# Exposure constant of a photoacid generator from its molar absorptivity and acid quantum yield

I want the acid concentration $H$ in an exposed resist film as a function of dose, with the rate constant expressed through two molecular quantities: the molar absorptivity and the acid quantum yield. The generator is N-hydroxynaphthalimide triflate, exposed at a vacuum wavelength of 248 nm.

## Premises and conventions

Let $P$ be the concentration of intact generator and $P_0$ its value before exposure, both as amount of substance per volume of film. Let $I(t)$ be the irradiance inside the film, and define the local dose as

$$E(t)=\int_0^t I(t')\,dt' .$$

$E$ is therefore an energy per area inside the film, not the dose arriving from outside. I take the following premises.

1. The irradiance is uniform throughout the film at each instant. It may vary in time. I return below to what this asks of the film thickness.
2. The light is monochromatic with vacuum wavelength $\lambda$, and absorption is linear in the irradiance. Each absorption event removes one photon of energy $hc/\lambda$.
3. Every intact generator molecule has the same molar absorptivity $\varepsilon$ throughout the exposure. This $\varepsilon$ is decadic and refers to the molecule in the film.
4. The acid quantum yield $\phi$ is the number of acid molecules formed per photon absorbed by intact generator. It is constant during the exposure.
5. Each generator molecule that is consumed yields one acid molecule. Light absorbed by the matrix or by photoproducts neither forms acid nor consumes generator.
6. There is no acid at the start, and $H$ counts all acid formed, before any loss by neutralisation or evaporation.

## Step 1: from decadic absorptivity to absorbed power

For a beam crossing a path $z$ through generator at fixed concentration $P$, the Beer–Lambert law in decadic form reads

$$I(z)=I(0)\,10^{-\varepsilon P z}=I(0)\,e^{-\ln(10)\,\varepsilon P z}.$$

Differentiating gives

$$-\frac{dI}{dz}=\ln(10)\,\varepsilon P\,I .$$

The left side is the power removed from the beam per unit area and per unit path, which is the power absorbed per unit volume. The generator thus has the absorption coefficient

$$a_P=\ln(10)\,\varepsilon P .$$

The factor $\ln(10)$ enters here because $\varepsilon$ is defined with powers of ten, whereas the local absorption rate is a derivative.

If the matrix and the photoproducts add a coefficient $a_M$, the total absorbed power per volume is $(a_P+a_M)I$. The generator's share of it is $a_P/(a_P+a_M)$, so the generator absorbs

$$\frac{a_P}{a_P+a_M}\,(a_P+a_M)\,I=a_P I .$$

At a given local irradiance, the other absorbers cancel. They can act on the acid yield through the local dose, but they do not enter the exposure constant.

## Step 2: from absorbed power to reaction rate

I divide the absorbed power per volume by the photon energy to get absorbed photons per volume and time:

$$\frac{a_P I}{hc/\lambda}=\ln(10)\,\varepsilon P\,I\,\frac{\lambda}{hc}.$$

Division by $N_A$ turns this number into an amount of substance. Multiplication by $\phi$ then gives the rate of acid formation:

$$\frac{dH}{dt}=\frac{\ln(10)\,\varepsilon\,\phi\,\lambda}{N_A hc}\,P\,I .$$

By premise 5, generator disappears at the same rate. With the abbreviation

$$C=\frac{\ln(10)\,\varepsilon\,\phi\,\lambda}{N_A h c},$$

the balance for the generator is

$$\frac{dP}{dt}=-C\,P\,I(t).$$

The same constant has a molecular reading. The absorption cross-section of one molecule is $\sigma=\ln(10)\,\varepsilon/N_A$, so

$$C=\frac{\phi\,\sigma}{hc/\lambda}.$$

It is the cross-section for acid formation divided by the photon energy, hence an area per energy. The product $CE$ is dimensionless.

## Step 3: integration over the exposure

Since $dE/dt=I(t)$, I can test whether $P\,e^{CE}$ changes with time:

$$\frac{d}{dt}\left(P\,e^{CE}\right)=e^{CE}\left(\frac{dP}{dt}+C\,I\,P\right)=0 .$$

The product keeps its initial value $P_0$, because $E(0)=0$. Therefore

$$P=P_0\,e^{-CE}.$$

The time course of $I(t)$ has dropped out: under these premises, two exposures with the same local dose leave the same amount of generator.

One acid molecule appears for each generator molecule consumed, so $H+P=P_0$, and

$$\boxed{H=P_0\left(1-e^{-CE}\right),\qquad C=\frac{\ln(10)\,\varepsilon\,\phi\,\lambda}{N_A h c}}$$

For $CE\to0$ the slope is $dH/dE\to P_0C$. For $E\to\infty$ the acid concentration tends to $P_0$, as the one-to-one stoichiometry requires.

## Step 4: where the factor of one thousand belongs

The boxed formula relates quantities with their units and contains no conversion factor. If I insert the bare number $\varepsilon_n$ of an absorptivity stated in L/(mol cm), I need

$$1\ \frac{\mathrm{L}}{\mathrm{mol\,cm}}=10^3\ \frac{\mathrm{cm^3}}{\mathrm{mol\,cm}}=10^3\ \frac{\mathrm{cm^2}}{\mathrm{mol}} .$$

The number of $C$ in cm²/J is then

$$C_n=\frac{10^3\ln(10)\,\varepsilon_n\,\phi\,\lambda_n}{N_n h_n c_n},$$

where $\lambda_n$ is the wavelength in cm, $c_n$ the speed of light in cm/s, $h_n$ the Planck constant in J s and $N_n$ the Avogadro constant in 1/mol. For a dose in mJ/cm², the number of $C$ in cm²/mJ is $C_n/10^3$.

If the local dose is a fixed fraction $g$ of the dose arriving from outside, $E=gE_{\mathrm{out}}$, then the exponent is $gC\,E_{\mathrm{out}}$. A constant fitted against the outside dose is therefore $gC$, and it must be divided by $g$ before I compare it with the molecular formula.

## Step 5: what the one-to-one premise contributes

Suppose that an absorbed photon consumes generator with yield $\phi_d\ge\phi$, while acid still forms with yield $\phi>0$. I write $b=\ln(10)\,\varepsilon\lambda/(N_Ahc)$. The generator now follows $P=P_0e^{-\phi_d bE}$, and integrating $dH/dE=\phi bP$ gives

$$H=\int_0^E \phi\,b\,P_0\,e^{-\phi_d b E'}\,dE'=\frac{\phi}{\phi_d}\,P_0\left(1-e^{-\phi_d bE}\right).$$

The initial slope $\phi bP_0$ is unchanged, but the exponent contains $\phi_d$ and the plateau drops to $\phi P_0/\phi_d$. Setting $\phi_d=\phi$ restores the boxed result. The acid yield may thus stand in the exponent because premise 5 makes it equal to the consumption yield.

## Step 6: how thin the film has to be

Absorption makes the irradiance fall with depth, so I need a bound on the error of premise 1. Let light cross a film of thickness $d$ once, without a reflected wave, and let $E_0$ be the dose just below the top surface. Let the total absorption coefficient stay between zero and $a_m$ at all depths and times. At each instant the irradiance at any depth lies between $e^{-a_md}$ and 1 times its value at the top. Integration over time gives

$$sE_0\le E(z)\le E_0,\qquad s=e^{-a_m d}.$$

Now I compare the acid at dose $sE_0$ with the acid at $E_0$. With $x=CE_0$, consider

$$f(s)=1-e^{-sx}-s\left(1-e^{-x}\right),\qquad 0\le s\le1 .$$

It vanishes at $s=0$ and at $s=1$, and $f''(s)=-x^2e^{-sx}$ is negative for $x>0$. A concave function with zero end values is not negative in between, so

$$1-e^{-sx}\ge s\left(1-e^{-x}\right).$$

The acid concentration rises with dose, so the depth average $\bar H$ obeys

$$s\,H(E_0)\le\bar H\le H(E_0).$$

Using the uniform-dose formula with $E=E_0$ therefore overestimates the average acid concentration by at most the fraction $1-e^{-a_md}$ of the calculated value. This is a criterion for "thin": $a_md$ must be small enough for the accuracy I want.

## Numerical illustration

I take a model film containing N-hydroxynaphthalimide triflate, 50 nm thick, with a dose of 20 mJ/cm² just below its top surface at 248 nm. The molecular and film parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Molar absorptivity $\varepsilon$ | 10000 L/(mol cm) |
| Acid quantum yield $\phi$ | 0.2 |
| Initial generator concentration $P_0$ | 0.1 mol/L |
| Absorption coefficient of the matrix | 3000 cm⁻¹ |

I also assume that the photoproducts absorb no more than the generator they replace.

The absorption cross-section is $\sigma=\ln(10)\,\varepsilon/N_A=$ 3.82 × 10⁻¹⁷ cm², and the photon energy is $hc/\lambda=$ 8.01 × 10⁻¹⁹ J. Their ratio, multiplied by the quantum yield, gives

$C=$ 9.55 cm²/J $=$ 0.00955 cm²/mJ.

The exponent is $CE_0=$ 0.191, so the converted fraction is $1-e^{-CE_0}=$ 17.4 %. The acid concentration follows as

$H=$ 0.0174 mol/L,

or 0.0105 acid molecules per nm³. Dividing by $\phi$, I find that the generator has absorbed 0.0523 photons per nm³.

All three curves rise towards the same plateau $P_0$, and the larger the quantum yield, the smaller the dose needed to come close to it. They show $H$ against the local dose $E$ for the assumed $\phi$, half of it and twice it, with $\varepsilon=$ 10000 L/(mol cm), $P_0=$ 0.1 mol/L and $\lambda=$ 248 nm held fixed.

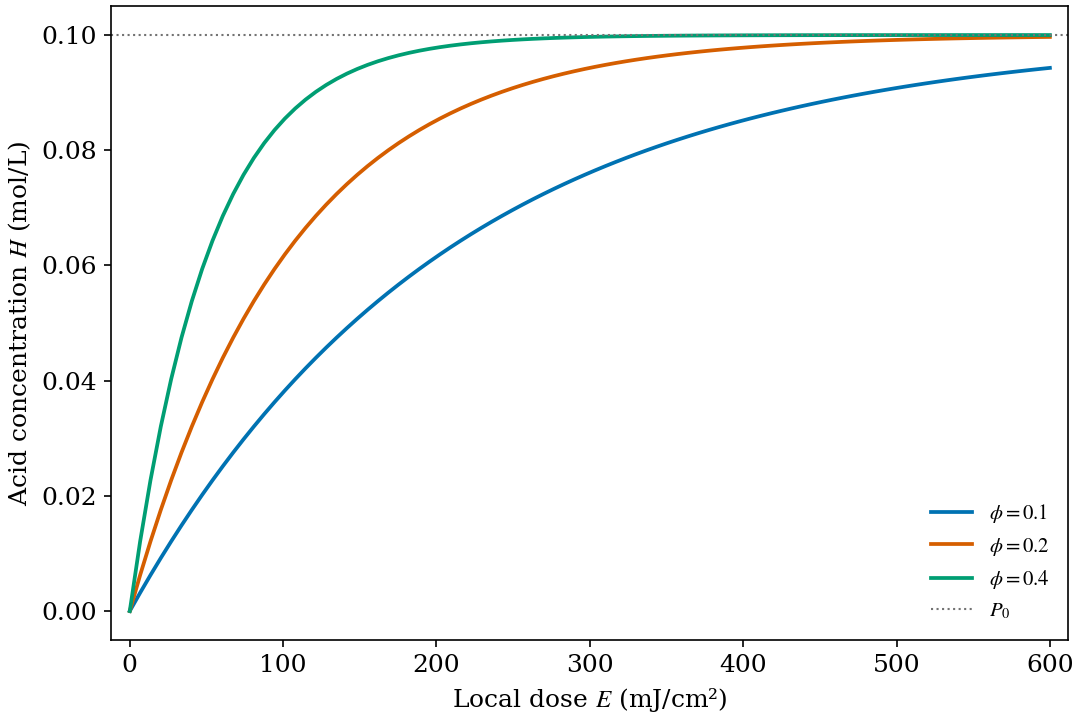

For the thickness criterion, the initial generator contributes $\ln(10)\,\varepsilon P_0=$ 2300 cm⁻¹. Adding the matrix gives $a_m=$ 5300 cm⁻¹ and $a_md=$ 0.0265. The uniform-dose result thus exceeds the depth-averaged acid concentration by at most 2.62 % of its own value. These figures belong to the model film with its assumed parameters.